Refractive-index dispersion below the gap from the Sternheimer equation

Problem

Model a dielectric as N identical, uncoupled cells per unit volume. Each cell holds four electrons on four orthonormal sites along a line, at positions aX, where a is the site spacing and X = diag(−3/2, −1/2, 1/2, 3/2). The cell Hamiltonian H has a zero diagonal and nearest-neighbour elements −J, −s, −J, with an assumed s = 1 eV. Choosing J = ½√(E_g(E_g + 2s)) gives the levels ±E_g/2 and ±(E_g/2 + s).

Calibrate the model with two compiled values for Si: the direct gap, E_g = 3.35 eV (Tiago 2004), and the static dielectric constant, κ(0) = 11.7 (300 K, Ioffe Institute). The electrons are independent and fill the two lower levels. The optical field points along the sites, is uniform over a cell and equals the macroscopic field. All results belong to this model.

(a) Show that, for a real Hamiltonian with a gap, the Sternheimer equations reproduce the Adler–Wiser response without empty states.

(b) Find the refractive index n and group index n_g at 1310, 1550 and 2000 nm, shifting the occupied levels by γ = 10 eV in the linear solves. Check that the photon energies lie below the compiled fundamental gap of Si, 1.12 eV (300 K, Wing 2021).

(c) Find κ at the imaginary photon energy iE_g.

Solution

(a) Equivalence

Let Hψ_m = ε_mψ_m, with v labelling occupied and c empty orbitals. Since H is real, the orbitals can be chosen real; for a crystal, use a periodic supercell. Add a real potential energy 2δV cos ωt, set E = ħω and write

ψ_v(t) = exp(−iε_v t/ħ) [ψ_v + δψ_v⁺ exp(−iωt) + δψ_v⁻ exp(iωt)].

To first order, the Schrödinger equation gives

(H − ε_v ∓ E) δψ_v^± = −δV ψ_v.  (1)

For real E away from the level differences, the solutions are real. With a factor 2 for spin, the exp(−iωt) amplitude of the electron number density is

δρ = 2 Σ_v ψ_v (δψ_v⁺ + δψ_v⁻).  (2)

Define Δ_mv = ε_m − ε_v and V_mv = ⟨ψ_m|δV|ψ_v⟩. Expanding (1) in eigenstates gives δψ_v^± = −Σ_m ψ_m V_mv/(Δ_mv ∓ E), so

δρ = −4 Σ_v Σ_m ψ_v ψ_m V_mv Δ_mv/(Δ_mv² − E²).

When m is occupied, exchanging m and v reverses the sign of the term. These terms cancel in pairs, and the m = v term vanishes. What remains is δρ(r) = ∫χ₀(r, r′, E) δV(r′) d³r′, with the Adler–Wiser response

χ₀ = −4 Σ_vc ψ_v(r) ψ_c(r) ψ_c(r′) ψ_v(r′) Δ_cv/(Δ_cv² − E²).  (3)

The occupied components can therefore be projected out. With P = Σ_v |ψ_v⟩⟨ψ_v| and Q = 1 − P, the Sternheimer equations are

(H + γP − ε_v ∓ E) δψ_v^± = −Q δV ψ_v.  (4)

On the occupied subspace the operator is positive if γ exceeds the valence-band width plus |E|. The source has no component there, so neither has the solution. On the empty subspace the eigenvalues are Δ_cv ∓ E, positive for |E| < E_g. Equations (4) and (2) thus reproduce (3) from H and the occupied orbitals.

(b) Dispersion

A field 2F cos ωt acts on electrons of charge −e through δV = eFaX. Put δψ_v^± = eFa u_v^± and b_v = QXψ_v. Then (4) becomes

(H + γP − ε_v ∓ E) u_v^± = −b_v.  (5)

The polarization amplitude is −eNa Σ_j X_jj δρ_j, summed over sites. Equating it to ε₀(κ − 1)F, with ε₀ the vacuum permittivity, gives

κ = n² = 1 + A S(E),  S = −2 Σ_v b_v·(u_v⁺ + u_v⁻),  (6)

where A = Ne²a²/ε₀ is an energy and S an inverse energy. Differentiating (5), whose matrix is symmetric, gives

S′ = dS/dE = 2 Σ_v (|u_v⁺|² − |u_v⁻|²).

Hence the same solutions yield the group index:

n_g = n + E dn/dE = n + EAS′/(2n).

The data give J = 2.12 eV. The occupied orbitals, to be normalized, are

ψ₁ ∝ (J, E_g/2 + s, E_g/2 + s, J), with ε₁ = −2.675 eV,
ψ₂ ∝ (J, E_g/2, −E_g/2, −J), with ε₂ = −1.675 eV.

The dimensionless sources are

b₁ = (-0.1185, 0.1498, -0.1498, 0.1185),
b₂ = (-0.4047, 0.3203, 0.3203, -0.4047).

Solving (5) at E = 0 gives S(0) = 0.6906 eV⁻¹, so A = (κ(0) − 1)/S(0) = 15.49 eV.

At λ = 1550 nm, E = hc/λ = 0.7999 eV, and the solutions are

u₁⁺ = (0.0260, -0.0329, 0.0329, -0.0260) eV⁻¹,
u₁⁻ = (0.0193, -0.0244, 0.0244, -0.0193) eV⁻¹,
u₂⁺ = (0.1587, -0.1256, -0.1256, 0.1587) eV⁻¹,
u₂⁻ = (0.0975, -0.0772, -0.0772, 0.0975) eV⁻¹.

They give S = 0.7304 eV⁻¹, S′ = 0.105 eV⁻² and κ = 12.32. Repeating at the other wavelengths:

λ (nm) | E (eV) | S (eV⁻¹) | n | n_g
1310 | 0.946 | 0.7476 | 3.547 | 3.817
1550 | 0.800 | 0.7304 | 3.509 | 3.695
2000 | 0.620 | 0.7139 | 3.473 | 3.580

All three photon energies lie below 1.12 eV.

To check against (3), form the empty orbitals ψ₃ and ψ₄ by reversing the signs of ψ₂ and ψ₁, respectively, on sites 2 and 4. Mirror symmetry leaves two transitions: Δ₃₂ = 3.35 eV with |⟨ψ₃|X|ψ₂⟩| = 0.7299, and Δ₄₁ = 5.35 eV with |⟨ψ₄|X|ψ₁⟩| = 0.2701. Then

S = 4 Σ_vc |⟨ψ_c|X|ψ_v⟩|² Δ_cv/(Δ_cv² − E²)  (7)

equals 0.7304 eV⁻¹ at 1550 nm, matching the Sternheimer value. Both terms grow with E for 0 < E < E_g, so in that range n falls with wavelength and n_g exceeds n.

The plot below shows n and n_g against wavelength from the sum over transitions (7), with E_g = 3.35 eV, s = 1 eV and A = 15.49 eV held fixed. The tabulated Sternheimer values lie on the curves, all on the long-wavelength side of the fundamental gap of Si at 1110 nm. Both indices fall toward the static limit √κ(0) = 3.421 as the wavelength grows, n_g more steeply than n.

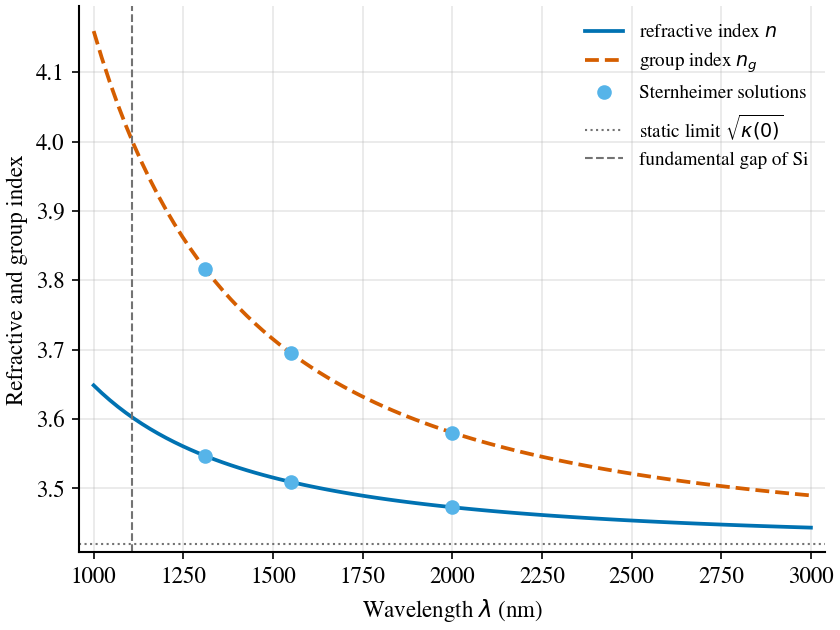

(c) Imaginary frequency

Continue (5) and (6) to E = iξ, with ξ real. On the empty subspace the eigenvalues have modulus √(Δ_cv² + ξ²) ≥ E_g. On the occupied subspace their real part is at least γ − s > 0. The system is therefore nonsingular for every real ξ, including zero.

Now u_v⁻ is the complex conjugate of u_v⁺, so one solve per orbital suffices:

S(iξ) = −4 Σ_v b_v·Re u_v⁺.

At ξ = 3.35 eV this gives S = 0.3572 eV⁻¹ and κ = 6.53, a finite value, whereas the real energy E = E_g is a pole of (7).